The Maxwell–Cattaneo equation from extended thermodynamics

1. Premises

Consider heat conduction in a rigid, homogeneous, isotropic medium at rest. Let u be the internal energy per unit volume, s the entropy per unit volume and q the heat flux vector, with q² = q·q. The equilibrium entropy density s_eq(u) defines the temperature T and the heat capacity per unit volume c through

1/T = ds_eq/du,   c = du/dT > 0.

Out of equilibrium T keeps this definition: it is the temperature that the medium would have in equilibrium at the same u. The derivation rests on five premises.

P1. Energy is conserved and there are no heat sources:

∂u/∂t + ∇·q = 0.   (1)

P2. The heat flux is a state variable alongside u. The entropy density is a smooth function s(u, q) that equals s_eq(u) at q = 0. At fixed u it has its maximum there, with nonzero curvature.

P3. The entropy flux is q/θ, where 1/θ is the derivative ∂s/∂u at fixed q. The entropy production σ per unit volume obeys the second law at each point:

σ = ∂s/∂t + ∇·(q/θ) ≥ 0.   (2)

P4. When σ is written as a product q·X, the force X is a linear, invertible function of q at the same place and time.

P5. The medium is close to a uniform equilibrium state of temperature T₀. The deviation φ = T − T₀, the flux q and their derivatives count as small quantities of first order. Equations of motion are kept to first order, and s and σ to second order.

2. The extended entropy

Predict: in an expansion of s in powers of q, which is the lowest power that can appear, and what sign does it carry?

A linear term would have the form b·q with a fixed vector b. An isotropic medium has no preferred direction, so b = 0. Isotropy also makes the quadratic term a multiple of q², and the maximum required by P2 makes this term negative. To second order in q, therefore,

s(u, q) = s_eq(u) − ½ m(u) q²,   m > 0.   (3)

Differentiating with respect to u and q, and writing m′ = dm/du, gives the extended Gibbs relation

ds = du/θ − m q·dq,   1/θ = 1/T − ½ m′ q².   (4)

Thus θ and T coincide in equilibrium and differ at second order in the flux.

3. The entropy production

Predict: when (4) is inserted into (2), terms containing ∂u/∂t and ∇·q appear. Do they survive?

By (4) the entropy density changes at the rate

∂s/∂t = (1/θ) ∂u/∂t − m q·∂q/∂t.

By the product rule the divergence of the entropy flux is

∇·(q/θ) = (1/θ) ∇·q + q·∇(1/θ).

In the sum, 1/θ multiplies ∂u/∂t + ∇·q, which vanishes by (1). Both remaining terms contain a factor q:

σ = q·X,   X = ∇(1/θ) − m ∂q/∂t.   (5)

The force X has two parts. One is the gradient of the inverse temperature. The other is proportional to the rate of change of the flux, and it is present because s depends on q. A relation between X and q will therefore be an equation of motion for q.

4. The law for the heat flux

Predict: does σ ≥ 0 fix the relation between X and q? If it does not, what does it fix?

The inequality requires q·X ≥ 0, which X = rq with r > 0 satisfies, but so does a force proportional to q²q with a positive coefficient. The form of the relation must come from P4. In an isotropic medium a linear relation between two vectors is multiplication by a scalar, so

X = r q,   σ = r q².   (6)

The second law now gives r ≥ 0, and invertibility excludes r = 0. Hence r > 0.

Next apply P5. By (4), ∇(1/θ) differs from ∇(1/T) at second order, and to first order ∇(1/T) = −∇T/T₀². The coefficients m and r already multiply small quantities, so they take their equilibrium values at T₀. Equating the forces in (5) and (6) gives

m ∂q/∂t + r q = −∇T/T₀².

Divide by r and define

τ = m/r,   κ = 1/(r T₀²).   (7)

The result is the Maxwell–Cattaneo equation,

τ ∂q/∂t + q = −κ ∇T.   (8)

The second law has made κ positive. Together with the entropy maximum of P2, it has made the time τ positive as well.

Solving (7) for the original coefficients gives r = 1/(κT₀²) and m = τ/(κT₀²). In a term that is already of second order, T₀ and T are interchangeable, so (3) and (6) become

s = s_eq(u) − τ q²/(2κT²),   σ = q²/(κT²).   (9)

The two coefficients of the transport law thus determine both the entropy deficit of a state that carries heat and the rate at which entropy is produced.

Predict: a constant temperature gradient is switched on at t = 0 in a medium with q = 0. How does the flux respond?

Multiplying (8) by exp(t/τ)/τ turns its left side into the time derivative of q exp(t/τ). Integration from 0 to t at a fixed point gives

q(t) = q(0) exp(−t/τ) − (κ/τ) ∫₀ᵗ exp(−(t − t′)/τ) ∇T(t′) dt′.   (10)

For the constant gradient and q(0) = 0 this is q = −κ∇T [1 − exp(−t/τ)]. The flux rises continuously from zero and approaches Fourier's law, q = −κ∇T. This identifies κ as the steady-state thermal conductivity and τ as the relaxation time of the heat flux.

5. The telegraph equation

Predict: eliminate q between (1) and (8). What is the order in time of the resulting equation, and how many initial data does it need?

To first order ∂u/∂t = c ∂φ/∂t, with c taken at T₀, so (1) reads

c ∂φ/∂t + ∇·q = 0.   (11)

Take the divergence of (8), using ∇T = ∇φ:

τ ∂(∇·q)/∂t + ∇·q = −κ ∇²φ.

Substitute ∇·q = −c ∂φ/∂t and divide by −c. With the thermal diffusivity α = κ/c, and since T and φ differ by a constant,

τ ∂²T/∂t² + ∂T/∂t = α ∇²T.   (12)

This is the telegraph equation. It is of second order in time and needs the initial values of both T and ∂T/∂t. By (11) the second is supplied by the initial flux, as ∂T/∂t = −∇·q/c. Setting τ = 0 in (12) gives the diffusion equation ∂T/∂t = α∇²T.

6. Free modes

Predict: a sinusoidal temperature pattern is left to itself in an unbounded medium. Is it the long or the short wavelengths that oscillate?

Take φ to be the real part of A exp(ikx + λt), with a real wavenumber k > 0 and a complex rate λ. Equation (12) becomes

τλ² + λ + αk² = 0,   (13)

with the roots

λ± = [−1 ± √(1 − 4ατk²)]/(2τ).   (14)

Define a speed v and the wavenumber k_c at which the square root vanishes:

v = √(α/τ),   k_c = 1/(2√(ατ)) = 1/(2vτ).   (15)

There are three cases.

For k < k_c the square root is real and smaller than 1. Both roots are real and negative, and each mode decays without moving. As k → 0 the square root expands as 1 − 2ατk², so λ₊ approaches the diffusive rate −αk², while λ₋ tends to −1/τ, the rate of flux relaxation.

For k = k_c the roots merge at −1/(2τ). The amplitude has the form (A + Bt) exp(−t/(2τ)) with constants A and B, and it does not oscillate.

For k > k_c the square root is imaginary, and

λ± = −1/(2τ) ± iω,   ω = v √(k² − k_c²).   (16)

The solutions are travelling waves, φ ∝ exp(−t/(2τ)) cos(kx ∓ ωt). These damped temperature waves are called second sound. A free mode of real wavenumber therefore propagates if and only if k > k_c, that is, if its wavelength is shorter than 2π/k_c = 4πvτ. All propagating modes share the amplitude decay time 2τ.

The two decay rates −Re λ± merge at k = k_c and stay at 1/(2τ) beyond it, while the frequency ω rises from zero. The figure shows these parts of the roots (14) in units of 1/τ against k/k_c, so the curves are the same for every α and τ. The diffusive rate αk², drawn for comparison, matches the slower decay rate at small k but keeps growing where that rate has levelled off.

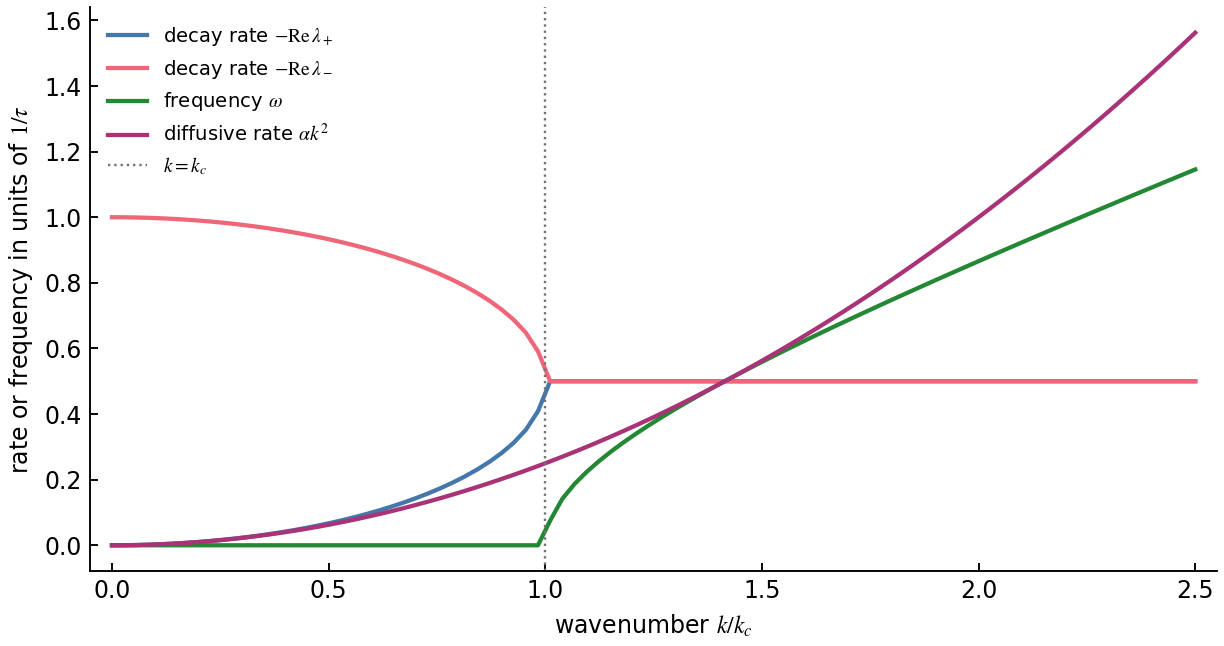

7. The speed limit

By (16) the phase velocity ω/k lies below v, while the group velocity dω/dk = vk/√(k² − k_c²) lies above v. Both tend to v as k → ∞.

Predict: can a disturbance enter an undisturbed region faster than v?

Let the fields depend on x and t, with q directed along x. Since κ/τ = cv², equations (11) and (8) read

∂φ/∂t = −(1/c) ∂q/∂x,   ∂q/∂t = −cv² ∂φ/∂x − q/τ.

Introduce the combinations

w₊ = φ + q/(cv),   w₋ = φ − q/(cv),

so that φ = (w₊ + w₋)/2 and q = cv(w₊ − w₋)/2. Divide the equation for q by cv, then add it to and subtract it from the equation for φ:

∂w₊/∂t + v ∂w₊/∂x = −(w₊ − w₋)/(2τ),   (17a)

∂w₋/∂t − v ∂w₋/∂x = +(w₊ − w₋)/(2τ).   (17b)

So w₊ is carried to the right and w₋ to the left, each at speed v, and relaxation converts one into the other. Multiply (17a) by 2w₊ and (17b) by 2w₋, and add:

∂(w₊² + w₋²)/∂t + v ∂(w₊² − w₋²)/∂x = −(w₊ − w₋)²/τ.   (18)

Suppose that at t = 0 the medium is undisturbed for x > x₀, and that the fields are smooth, square-integrable and zero at infinity. Let N(t) be the integral of w₊² + w₋² from the moving point x₁ = x₀ + vt to infinity. The motion of the lower limit contributes −v(w₊² + w₋²) to dN/dt, and the flux term of (18) contributes +v(w₊² − w₋²), both evaluated at x₁. Therefore

dN/dt = −2v w₋(x₁, t)² − (1/τ) ∫ (w₊ − w₋)² dx ≤ 0,

with the integral over x > x₁. Now N starts at zero, cannot be negative and cannot grow, so it stays zero. Both φ and q vanish for x > x₀ + vt: no plane disturbance advances into the undisturbed medium faster than v.

8. The front and its damping

A sharp front is a finite jump in the fields, understood as the limit of steep smooth profiles. Write [f] for the value of a field f just behind the front minus its value just ahead.

Predict: the flux relaxes as exp(−t/τ). Does a jump in temperature decay at the same rate?

First find the speed V of a front moving to the right. Within the thin layer of the jump, ∂/∂t acts on the steep profile as −V ∂/∂x. Integrate (17a) and (17b) across the layer and let its thickness go to zero. The right sides are bounded and contribute nothing, which leaves

(v − V)[w₊] = 0,   (v + V)[w₋] = 0.

For V > 0 the second condition gives [w₋] = 0. A nonzero jump must then be a jump in w₊, and the first condition gives V = v. The front moves at the limiting speed √(α/τ). From [w₋] = 0 it also follows that

[q] = cv[φ],   [w₊] = 2[φ].

The left side of (17a) is the time derivative along a path moving with the front. Write (17a) just behind and just ahead of the front, and subtract. Because [w₋] = 0,

d[w₊]/dt = −[w₊]/(2τ).

For a front that starts at x = 0 and reaches x = vt at time t, the solution is

[φ](t) = [φ](0) exp(−t/(2τ)) = [φ](0) exp(−k_c x).   (19)

The jump decays at half the relaxation rate of the flux. The factor arises because relaxation acts on q and not on φ, and q/(cv) makes up half of the jump in w₊. The rate agrees with that of the propagating modes in (16).

9. The second law in a temperature wave

Predict: would the equilibrium entropy s_eq, with the flux q/T, also have a non-negative production in these waves?

Repeating section 3 with m = 0 gives that production as σ_eq = q·∇(1/T), which is −q·∇T/T₀² to second order. Eliminating ∇T with (8),

σ_eq = (q² + τ q·∂q/∂t)/(κT₀²).

In an oscillating mode the flux at a fixed point passes through zero at some time t₀ with a nonzero slope g. Near that time q ≈ g(t − t₀), and the leading term of σ_eq is τg²(t − t₀)/(κT₀²). It is negative just before t₀, when heat flows from colder to warmer material.

The flux term of the entropy in (9) changes at the rate −τ q·(∂q/∂t)/(κT₀²). Adding this to σ_eq cancels the term of indefinite sign and leaves q²/(κT₀²). The waves thus satisfy the second law with the extended entropy, although they violate it with s_eq.

Equations (8) to (19) hold under P1 to P5, with plane geometry for the results of sections 7 and 8.

10. Numerical illustration: a model of NaF at 15 K

Represent the crystal by an isotropic Debye gas of phonons with three branches of one common speed v_D. Let n be the number of atoms per unit volume and Θ the Debye temperature, with the convention that the Debye spectrum holds all 3n modes per unit volume. With k_B the Boltzmann constant and ħ the reduced Planck constant, the definition of Θ and the Debye law for T₀ ≪ Θ give

v_D = k_BΘ/[ħ(6π²n)^(1/3)],   c = (12π⁴/5) n k_B (T₀/Θ)³.   (20)

A phonon of energy ε moves at speed v_D and carries momentum ε/v_D in the same direction. The heat flux is therefore q = v_D² P, where P is the momentum density of the gas. Assume that momentum-conserving collisions keep the momentum flux isotropic, so that it is a pressure u/3, the factor 1/3 being the directional average of a squared direction cosine. Assume also that other collisions destroy P at the rate 1/τ. The momentum balance is then

∂P/∂t + ∇u/3 = −P/τ.

Multiplying by τv_D² and using ∇u = c∇T reproduces (8), with

κ = c v_D² τ/3,   α = v_D² τ/3,   v = v_D/√3.   (21)

Predict: which of v, κ and k_c can be found without knowing τ?

By (21) the front speed is independent of τ, whereas κ is proportional to τ and, by (15), k_c is inversely proportional to it.

The compiled values for NaF are the lattice constant a = 4.63 Å (at 300 K; Wikipedia) and the Debye temperature Θ = 430 K (Råsander 2015). The model uses both unchanged at T₀ = 15 K. The cubic cell of the rock-salt structure holds 8 atoms, so n = 8/a³. The relaxation time is an assumed parameter, τ = 0.5 µs, and the results that rest on it are the model's, not the material's. Equations (15), (20) and (21) give

n = 8.06 × 10²⁸ m⁻³
v_D = 3.34 km/s
c = 1.10 × 10⁴ J/(m³ K)
κ = 2.06 × 10⁴ W/(m K)
α = 1.86 m²/s
v = 1.93 km/s
k_c = 518 m⁻¹

Free modes propagate at wavelengths below 2π/k_c = 12.1 mm, and their amplitude falls by a factor e in 2τ = 1 µs.

Now let the model crystal fill the half-space x > 0, initially in equilibrium at T₀. At t = 0 its surface temperature is raised by Δ = 0.01 K and held there. A thermometer sits at the depth L = 5 mm.

Predict: when does the thermometer first respond, and by how much?

It reads T₀ until the front arrives at t = L/v = 2.59 µs. The front leaves the surface with the temperature jump Δ and the flux jump cvΔ = 2.13 × 10⁵ W/m². On the way it covers k_c L = 2.59 damping lengths, so by (19) the reading jumps by

Δ exp(−k_c L) = 7.50 × 10⁻⁴ K,

which is 7.50 percent of the applied step.

With τ = 0 and the same α, equation (12) with these initial and surface conditions has the solution φ = Δ erfc(x/(2√(αt))), where erfc is the complementary error function. At half the arrival time, t = 1.30 µs, this diffusive solution has already risen at the thermometer by 2.28 percent of the step. At that moment the Maxwell–Cattaneo front is halfway there, and the temperature at the thermometer is still T₀.